\section*{Noise-optimal low bias of a Mach--Zehnder link}

Moving the bias of a Mach--Zehnder modulator from quadrature towards its null lowers the gain of an analogue link. It also lowers the shot noise and the intensity noise at the receiver, while the thermal noise of the receiver stays the same. This page finds the bias at which the ratio of output noise to gain is least. Route 1 works with spectral densities and finds a stationary point. Route 2 counts photons and completes a square.

\subsection*{The link, the conventions and the result}

A laser followed by an optical amplifier feeds the modulator with light of fixed mean power $P$ and photon energy $h\nu$. The modulator output goes to a photodiode, taken as a linear current source that drives a load resistor $R$ at temperature $T$. The quantity to be chosen is the static phase difference $\phi$ between the two arms, measured from the transmission null. A drive voltage $v(t)$ adds a small phase $\theta(t)=\pi v(t)/V_\pi$. The half-wave voltage $V_\pi$ and the optical losses are taken to be independent of bias and drive.

The two arms have equal delays and deliver equal field amplitudes, which is the limit of high extinction. With the total phase difference $\psi=\phi+\theta$, the output field is proportional to $(e^{i\psi/2}-e^{-i\psi/2})/2=i\sin(\psi/2)$. Let $\eta$ be the product of the peak optical transmission and the quantum efficiency of the photodiode. The number of photoelectrons per incident photon is then, on average,
\begin{equation}
p(\psi)=\eta\sin^2\frac{\psi}{2}=\frac{\eta}{2}\,(1-\cos\psi).
\label{eq:p}
\end{equation}
With $q$ the elementary charge, the mean photocurrent without drive is
\begin{equation}
I=I_q u,\qquad u=1-\cos\phi,\qquad I_q=\frac{\eta qP}{2h\nu}.
\label{eq:current}
\end{equation}
The null is at $u=0$, quadrature ($\phi=\pi/2$) at $u=1$ and the peak at $u=2$. Fixing $P$ fixes the quadrature current $I_q$. Since $p$ is even and periodic, we restrict the bias to $0<\phi<\pi$, which maps one to one onto $0<u<2$.

All spectral densities are one-sided. The excess intensity noise $r$ is the density of the fractional power fluctuation at the modulator input, from laser and amplifier together, with shot noise excluded. Its level in dBc/Hz means $10\log_{10}(r\times1\,\mathrm{Hz})$. The thermal, shot and intensity noise densities of the output current at quadrature are denoted by
\begin{equation}
a=\frac{4k_BT}{R},\qquad b=2qI_q,\qquad c=rI_q^2,
\label{eq:abc}
\end{equation}
each in $\mathrm{A^2/Hz}$, with $k_B$ the Boltzmann constant. We take $a>0$, $b>0$ and $c\ge0$.

Let $N$ be the output noise density from these three sources at an arbitrary bias, and let $g$ be the small-signal power gain divided by its value at quadrature. The noise-to-gain ratio is $W=N/g$. Both routes show that it is least at
\begin{equation}
u_*=\frac{\sqrt{a^2+2a(b+2c)}-a}{b+2c},
\label{eq:result}
\end{equation}
and that its least value is
\begin{equation}
W_{\min}=\frac{a+b+S}{2},\qquad S=\sqrt{a^2+2a(b+2c)}.
\label{eq:wmin}
\end{equation}

\subsection*{Route 1: spectral densities and a stationary point}

\paragraph{The linearised current.}
Write the input power as $P[1+x(t)]$, where $x$ has zero mean and density $r$. With a shot-noise current $i_{\rm sh}$ and the thermal current $i_{\rm th}$ of the load, the output current is
\begin{equation}
i(t)=I_q\,[1+x(t)]\,\bigl[1-\cos(\phi+\theta(t))\bigr]+i_{\rm sh}+i_{\rm th}.
\end{equation}
The interferometer factor expands as
\begin{equation}
1-\cos(\phi+\theta)=u+\theta\sin\phi+\tfrac12\theta^2\cos\phi+\dots
\label{eq:expand}
\end{equation}
Keeping the terms of first order in $\theta$ and $x$ leaves the fluctuation
\begin{equation}
\delta i=I_q\,\theta\sin\phi+I_q\,u\,x+i_{\rm sh}+i_{\rm th}.
\label{eq:linear}
\end{equation}
The signal is thus proportional to the slope of the transfer curve, and the intensity noise to its height.

\paragraph{The gain.}
Let the drive come from a source of resistance $R$, matched by a termination $R$ across a lumped electrode that draws no current. The available signal power is $\langle v^2\rangle/R$. By \eqref{eq:linear} the signal power in the load is $R\,(\pi I_q/V_\pi)^2\langle v^2\rangle\sin^2\phi$. Their ratio is the link gain
\begin{equation}
G=G_q\,g,\qquad G_q=\Bigl(\frac{\pi I_qR}{V_\pi}\Bigr)^2,\qquad g=\sin^2\phi=u(2-u),
\label{eq:gain}
\end{equation}
where the last step uses $\cos\phi=1-u$.

\paragraph{The noise.}
The three noise terms in \eqref{eq:linear} are taken to be mutually uncorrelated, so their densities add. The Johnson--Nyquist formula gives $a$ for the load at any bias. The Schottky formula for a photodiode without internal gain gives $2qI=bu$. The term $I_qux$ has the density $rI_q^2u^2=cu^2$. Hence
\begin{equation}
N=a+bu+cu^2,\qquad W(u)=\frac{a+bu+cu^2}{u(2-u)}.
\label{eq:W}
\end{equation}

Noise that enters with the drive passes through the same gain as the signal. The source and the termination, both at temperature $T$, act in parallel and put a voltage density $2k_BTR$ on the electrode, half of it from the source. They deliver a power density $2k_BTG$ to the load, to be added to $RN$. The noise factor $F$ is the total output noise divided by the part $k_BTG$ that comes from the source:
\begin{equation}
F=2+\frac{R\,W}{k_BT\,G_q}.
\label{eq:F}
\end{equation}
The input noise contributes a constant, and $G_q$ does not depend on the bias. The bias that minimises $W$ therefore also minimises $F$, and the input noise is not to be included in $a$.

\paragraph{The stationary point.}
The quotient rule gives $W'=(N'g-Ng')/g^2$, with primes for derivatives with respect to $u$. The numerator is
\begin{align}
N'g-Ng'&=(b+2cu)(2u-u^2)-(a+bu+cu^2)(2-2u)\nonumber\\
&=(b+2c)u^2+2au-2a,
\end{align}
because the cubic terms $\mp2cu^3$ cancel, as do the terms $\pm2bu$. Thus
\begin{equation}
W'(u)=\frac{Q(u)}{u^2(2-u)^2},\qquad Q(u)=(b+2c)u^2+2au-2a.
\label{eq:deriv}
\end{equation}
The roots of $Q$ are $u=(-a\pm S)/(b+2c)$. Since $S>a$, the lower sign gives a negative root, which lies outside the bias range. The upper sign gives \eqref{eq:result}.

For $u>0$ the polynomial $Q$ increases strictly, and it passes from $Q(0)=-2a<0$ to $Q(1)=b+2c>0$. So $W$ falls on $0<u<u_*$ and rises on $u_*<u<2$. The stationary point is the global minimum, and $0<u_*<1$: the best bias lies between the null and quadrature.

\paragraph{The least value.}
Multiplying the numerator and denominator of \eqref{eq:result} by $S+a$, and using $S^2-a^2=2a(b+2c)$, gives
\begin{equation}
u_*=\frac{2a}{S+a},\qquad 1-u_*=\frac{S-a}{S+a}.
\label{eq:ualt}
\end{equation}
At a stationary point of a quotient, $N/g=N'/g'$ provided $g'\neq0$, which holds here because $u_*<1$. Therefore
\begin{equation}
W_{\min}=\frac{b+2cu_*}{2(1-u_*)}=\frac{b(S+a)+4ac}{2(S-a)}.
\end{equation}
Substituting $4ac=S^2-a^2-2ab$ turns the last numerator into $(S-a)(a+b+S)$, and \eqref{eq:wmin} follows.

\paragraph{The balance at the optimum.}
The condition $Q(u_*)=0$ can be written as
\begin{equation}
cu_*^2+\tfrac12 bu_*^2=a\,(1-u_*).
\end{equation}
It implies $cu_*^2<a$, so at the best bias the intensity noise is below the thermal noise. In terms of the operating current $I_*=I_qu_*$ this reads
\begin{equation}
I_*<\sqrt{a/r}\qquad(r>0).
\label{eq:bound}
\end{equation}
If $I_q$ grows at fixed $r$ and $a$, then $S/I_q$ tends to $2\sqrt{ar}$, and by \eqref{eq:ualt} $I_*$ tends to this bound. Added optical power then moves the best bias towards the null while the operating current levels off.

\subsection*{Route 2: photon counting and a completed square}

This route treats the link as a device that measures a phase. It starts again from \eqref{eq:p}, now read as a probability, and uses no result of Route 1.

\paragraph{One counting window.}
Collect the output charge for a time $\tau$, during which $\theta$ is constant. A white noise of one-sided density $D$ has the autocorrelation $(D/2)\,\delta(t-t')$. Its average over the window has the variance
\begin{equation}
\frac{1}{\tau^2}\int_0^\tau\!\!\int_0^\tau\frac{D}{2}\,\delta(t-t')\,dt\,dt'=\frac{D}{2\tau}.
\label{eq:window}
\end{equation}
Let $M$ be the number of photons that enter the modulator in the window. Its mean is $m=P\tau/h\nu$. Its variance is taken to be the Poisson value plus an excess, the relative size of the excess being the variance of the window-averaged fractional power. For white excess noise, \eqref{eq:window} gives
\begin{equation}
\mathrm{Var}\,M=m+\epsilon m^2,\qquad \epsilon=\frac{r}{2\tau}.
\end{equation}
The load adds a thermal charge of zero mean, independent of the light. By \eqref{eq:window} its variance, counted in electrons, is
\begin{equation}
\sigma^2=\frac{\tau^2}{q^2}\,\frac{a}{2\tau}=\frac{a\tau}{2q^2}.
\end{equation}

\paragraph{The statistics of the count.}
Each photon is taken to yield a photoelectron with probability $p$, independently of the others. For a given $M$ the number $n$ of photoelectrons is then binomial, with mean $pM$ and variance $p(1-p)M$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:
\begin{equation}
\mathrm{Var}\,n=p(1-p)\,m+p^2\,(m+\epsilon m^2)=pm+\epsilon\,(pm)^2.
\label{eq:thinning}
\end{equation}
The randomness of the partition and the transmitted Poisson noise have combined into the single term $pm$. This is the shot noise, here obtained as a result.

Introduce the half-angle weights and the mean count at quadrature,
\begin{equation}
X=\cos^2\frac{\phi}{2},\qquad Y=\sin^2\frac{\phi}{2},\qquad n_q=\frac{\eta m}{2}=\frac{I_q\tau}{q}.
\end{equation}
They satisfy $X+Y=1$, $4XY=\sin^2\phi$ and $u=2Y$. The reading $z$ of the receiver is $n$ plus the thermal charge in electrons. Without drive $pm=2n_qY$, so
\begin{equation}
\langle z\rangle=2n_qY,\qquad \mathrm{Var}\,z=\sigma^2+2n_qY+4\epsilon n_q^2Y^2.
\end{equation}

\paragraph{The error of the phase estimate.}
A small phase $\theta$ changes the mean reading to $2n_q\sin^2[(\phi+\theta)/2]$, a shift of $n_q\theta\sin\phi$ to first order. The estimate
\begin{equation}
\hat\theta=\frac{z-2n_qY}{n_q\sin\phi}
\end{equation}
therefore has the mean $\theta$ to that order. Its variance at $\theta=0$ is
\begin{equation}
\mathrm{Var}\,\hat\theta=\frac{\sigma^2+2n_qY+4\epsilon n_q^2Y^2}{4n_q^2XY}.
\label{eq:error}
\end{equation}

By \eqref{eq:window}, the current density that corresponds to the variance of $z$ is $N=(2q^2/\tau)\,\mathrm{Var}\,z$. The squared slope divided by its quadrature value is $g=4XY$. The three coefficients convert as
\begin{equation}
\frac{2q^2}{\tau}\,\sigma^2=a,\qquad \frac{2q^2}{\tau}\,n_q=2qI_q=b,\qquad \frac{2q^2}{\tau}\,\epsilon n_q^2=rI_q^2=c.
\end{equation}
The noise-to-gain ratio is consequently the phase variance multiplied by a factor that does not depend on the bias:
\begin{equation}
W=2\tau I_q^2\,\mathrm{Var}\,\hat\theta=\frac{a+2bY+4cY^2}{4XY}.
\label{eq:Wcount}
\end{equation}
The window length has dropped out of the last expression.

\paragraph{Completing the square.}
Use $X+Y=1$ to make every term of the numerator quadratic in $X$ and $Y$:
\begin{align}
N&=a(X+Y)^2+2bY(X+Y)+4cY^2\nonumber\\
&=N_0X^2+2(a+b)XY+N_\pi Y^2.
\end{align}
Here
\begin{equation}
N_0=a,\qquad N_\pi=a+2b+4c
\end{equation}
are the noise densities at the null ($Y=0$) and at the peak ($X=0$). Their product is $N_0N_\pi=a^2+2a(b+2c)=S^2$. Adding and subtracting $2SXY$ completes the square, and division by $4XY$ gives
\begin{equation}
W=\frac{a+b+S}{2}+\frac{\bigl(\sqrt{N_0}\,X-\sqrt{N_\pi}\,Y\bigr)^2}{4XY}.
\label{eq:square}
\end{equation}
The first term does not depend on the bias and the second cannot be negative. Hence $W\ge(a+b+S)/2$, with equality when the bracket vanishes, that is, when
\begin{equation}
\tan^2\frac{\phi_*}{2}=\frac{Y}{X}=\sqrt{\frac{N_0}{N_\pi}}.
\label{eq:tan}
\end{equation}
The ratio $Y/X$ takes every positive value once on $0<\phi<\pi$, so the bound is reached at a single bias. This proves \eqref{eq:wmin}. Solving \eqref{eq:tan} together with $X+Y=1$ gives
\begin{equation}
u_*=2Y=\frac{2\sqrt{N_0}}{\sqrt{N_0}+\sqrt{N_\pi}}=\frac{2a}{a+S}=\frac{S-a}{b+2c},
\end{equation}
which is \eqref{eq:result}. By \eqref{eq:tan}, two noise readings, one at the null and one at the peak, determine the best bias without a separation of $b$ from $c$. The slope vanishes at both points, so noise that enters with the drive does not affect these readings to first order.

\paragraph{The cost of a bias error.}
Put $\xi=\tan(\phi/2)$ and $\xi_*=(N_0/N_\pi)^{1/4}$. The second term of \eqref{eq:square} equals $(S/4)(\xi_*/\xi-\xi/\xi_*)^2$, so
\begin{equation}
W=W_{\min}+S\sinh^2\Bigl(\ln\frac{\xi}{\xi_*}\Bigr).
\label{eq:sinh}
\end{equation}
For an allowed fractional excess $\Delta$, the ratio stays within $(1+\Delta)W_{\min}$ between the two biases
\begin{equation}
\phi_\pm=2\arctan\bigl(\xi_*e^{\pm\ell}\bigr),\qquad \sinh\ell=\sqrt{\frac{\Delta\,W_{\min}}{S}}.
\label{eq:tolerance}
\end{equation}

\subsection*{What each route assumes}

\paragraph{Route 1.}
The noises are stationary and mutually uncorrelated, and the Schottky formula is taken as a premise. The argument uses the densities at one signal frequency, so they need not be white. If $r$ depends on frequency, \eqref{eq:result} holds at each frequency with the local value of $c$. The minimum is located by differentiation and shown to be global by the sign of $Q$. The matched lumped drive enters $G_q$ and the noise factor \eqref{eq:F}, and it cancels from $W$.

\paragraph{Route 2.}
The photon number is described by its mean and variance, and no further property of its distribution is used. Photons are transmitted and detected independently, and this premise takes the place of the Schottky formula. The thermal and excess noises are white, the phase is constant over the window, and the estimate is linear in the reading. No circuit model of the drive is needed. The minimum follows from an identity valid at every bias, which gives the penalty \eqref{eq:sinh} as well.

\paragraph{Shared: a small signal.}
Both routes linearise the transfer curve and evaluate the noise without drive. In \eqref{eq:expand} the quadratic term is $(\theta/2)\cot\phi$ times the linear one. The premise is therefore $|\theta|\ll1$ together with $|\theta|\ll2|\tan\phi|$, and the second condition tightens as the bias approaches the null. The criterion $W$ contains no distortion term.

\paragraph{Shared: bias-independent $a$ and $r$.}
The amplifier stands ahead of the modulator, so its contribution to $r$ is fixed before the bias acts. The equal arm delays and the common factor $p$ make the fluctuations of the light pass in the same proportion as its mean. The detector is linear. Both routes use $a$ as a density that is independent of the bias and uncorrelated with the light, so further receiver noise with these properties (and white, for Route 2) can be added to it.

\paragraph{Shared: fixed input power.}
The coefficients $b$ and $c$ are constants because $I_q$ is fixed. Suppose instead that $P$ is raised as the bias is lowered, so that the operating current $I$ and the level $r$ stay constant. Then $N=a+2qI+rI^2$ is constant, and substituting $I_q=I/u$ in \eqref{eq:gain} gives
\begin{equation}
G=\Bigl(\frac{\pi IR}{V_\pi}\Bigr)^2\,\frac{2-u}{u}.
\end{equation}
This gain rises steadily towards the null, so under that constraint $N/G$ has no interior minimum.

\paragraph{Shared: high extinction.}
Let the arms deliver unequal amplitudes $E_1$ and $E_2$, with visibility $\gamma=2E_1E_2/(E_1^2+E_2^2)$. The mean current becomes $I_q(1-\gamma\cos\phi)$, where $I_q$ is still the quadrature current, and the extinction ratio is $(1+\gamma)/(1-\gamma)$. Relative to the quadrature gain of a balanced modulator with the same $I_q$, the gain is $g=4\gamma^2XY$. Equation \eqref{eq:thinning} holds for any $p$, so Route 2 goes through with $2Y$ replaced by $(1-\gamma)X+(1+\gamma)Y$ in the noise:
\begin{equation}
N=\tilde N_0X^2+2\bigl[a+b+c(1-\gamma^2)\bigr]XY+\tilde N_\pi Y^2,
\end{equation}
with
\begin{align}
\tilde N_0&=a+b(1-\gamma)+c(1-\gamma)^2,\\
\tilde N_\pi&=a+b(1+\gamma)+c(1+\gamma)^2.
\end{align}
Completing the square as before gives
\begin{equation}
\tan^4\frac{\tilde\phi_*}{2}=\frac{\tilde N_0}{\tilde N_\pi},\qquad \tilde W_{\min}=\frac{a+b+c(1-\gamma^2)+\sqrt{\tilde N_0\tilde N_\pi}}{2\gamma^2}.
\label{eq:finite}
\end{equation}
The rule of two noise readings thus survives finite extinction. The bias \eqref{eq:result} is recovered when $1-\gamma\ll1$ and $b(1-\gamma)+c(1-\gamma)^2\ll a$. For the position of the optimum, high extinction therefore means that the light leaking through at the null adds little noise compared with the load.

\subsection*{An amplified link in numbers}

Take a quadrature current of 5 mA and an excess intensity noise of $-150$ dBc/Hz. The model link has an assumed resistance $R=50\,\Omega$, an assumed temperature $T=290$ K and an assumed half-wave voltage $V_\pi=4$ V, and the results below are those of this model.

Equation \eqref{eq:abc} gives $a=320$, $b=1602$ and $c=25000$, all in $\mathrm{pA^2/Hz}$. In the same unit $S=5758$. Equation \eqref{eq:result} then gives $u_*=0.105$, a bias of $26.5^\circ$ from the null. Route 2 reaches the same angle from the ratio $N_\pi/N_0=323$ through \eqref{eq:tan}. The table compares the two operating points, with the noise figure defined as $10\log_{10}F$.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Quadrature & Best bias\\
\hline
$u$ & 1 & 0.105\\
Mean current (mA) & 5.00 & 0.527\\
Thermal noise $a$ ($\mathrm{pA^2/Hz}$) & 320 & 320\\
Shot noise $bu$ ($\mathrm{pA^2/Hz}$) & 1602 & 169\\
Intensity noise $cu^2$ ($\mathrm{pA^2/Hz}$) & 25000 & 278\\
Ratio $W$ ($\mathrm{pA^2/Hz}$) & 26922 & 3840\\
Link gain (dB) & $-14.1$ & $-21.1$\\
Noise figure (dB) & 39.4 & 31.0\\
\hline
\end{tabular}
\end{center}

At quadrature the intensity noise exceeds the other two terms together. At the best bias the thermal term is the largest of the three, and the operating current lies below the bound of 0.566 mA set by \eqref{eq:bound}. The move from quadrature costs 7.00 dB of gain and removes 15.45 dB of output noise, so $W$ improves by 8.46 dB.

Equation \eqref{eq:W} splits $W$ into a thermal part $a/g$ and a shot and intensity part $(bu+cu^2)/g$, plotted here with their sum against the bias for $I_q=5$ mA and an excess noise of $-150$ dBc/Hz. As the bias moves from quadrature towards the null, the shot and intensity part falls, while the thermal part grows because the gain is lost. The sum passes through its minimum of 3840 $\mathrm{pA^2/Hz}$ at $\phi_*=26.5^\circ$.

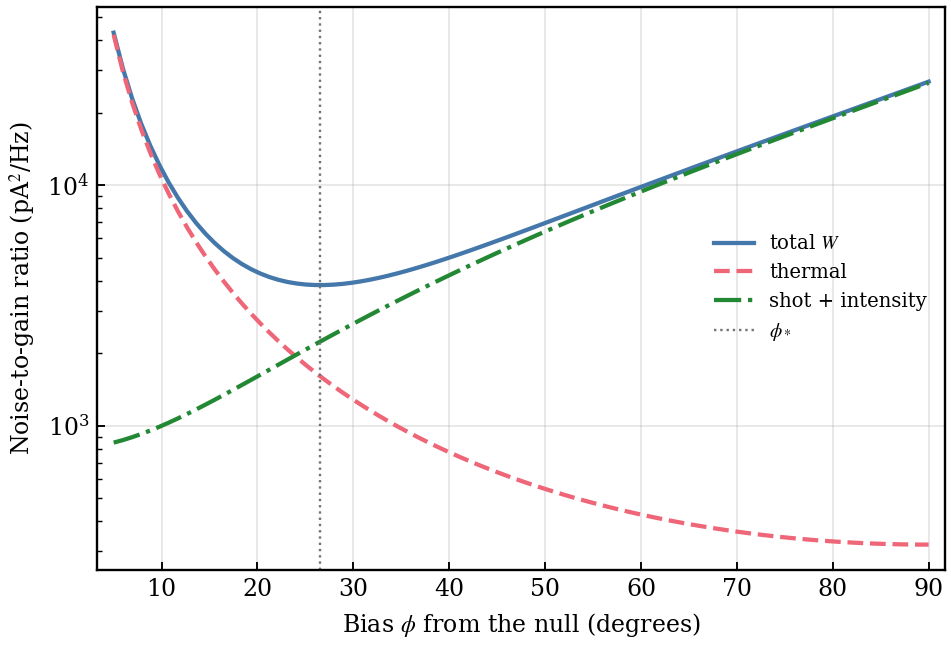

By \eqref{eq:tolerance}, $W$ stays within 0.5 dB of its minimum for biases from $20.2^\circ$ to $34.7^\circ$. This interval is narrower on the side of the null than on the side of quadrature. For an assumed extinction ratio of 20 dB, \eqref{eq:finite} moves the best bias to $27.5^\circ$ and raises the least noise-to-gain ratio by 0.84 dB.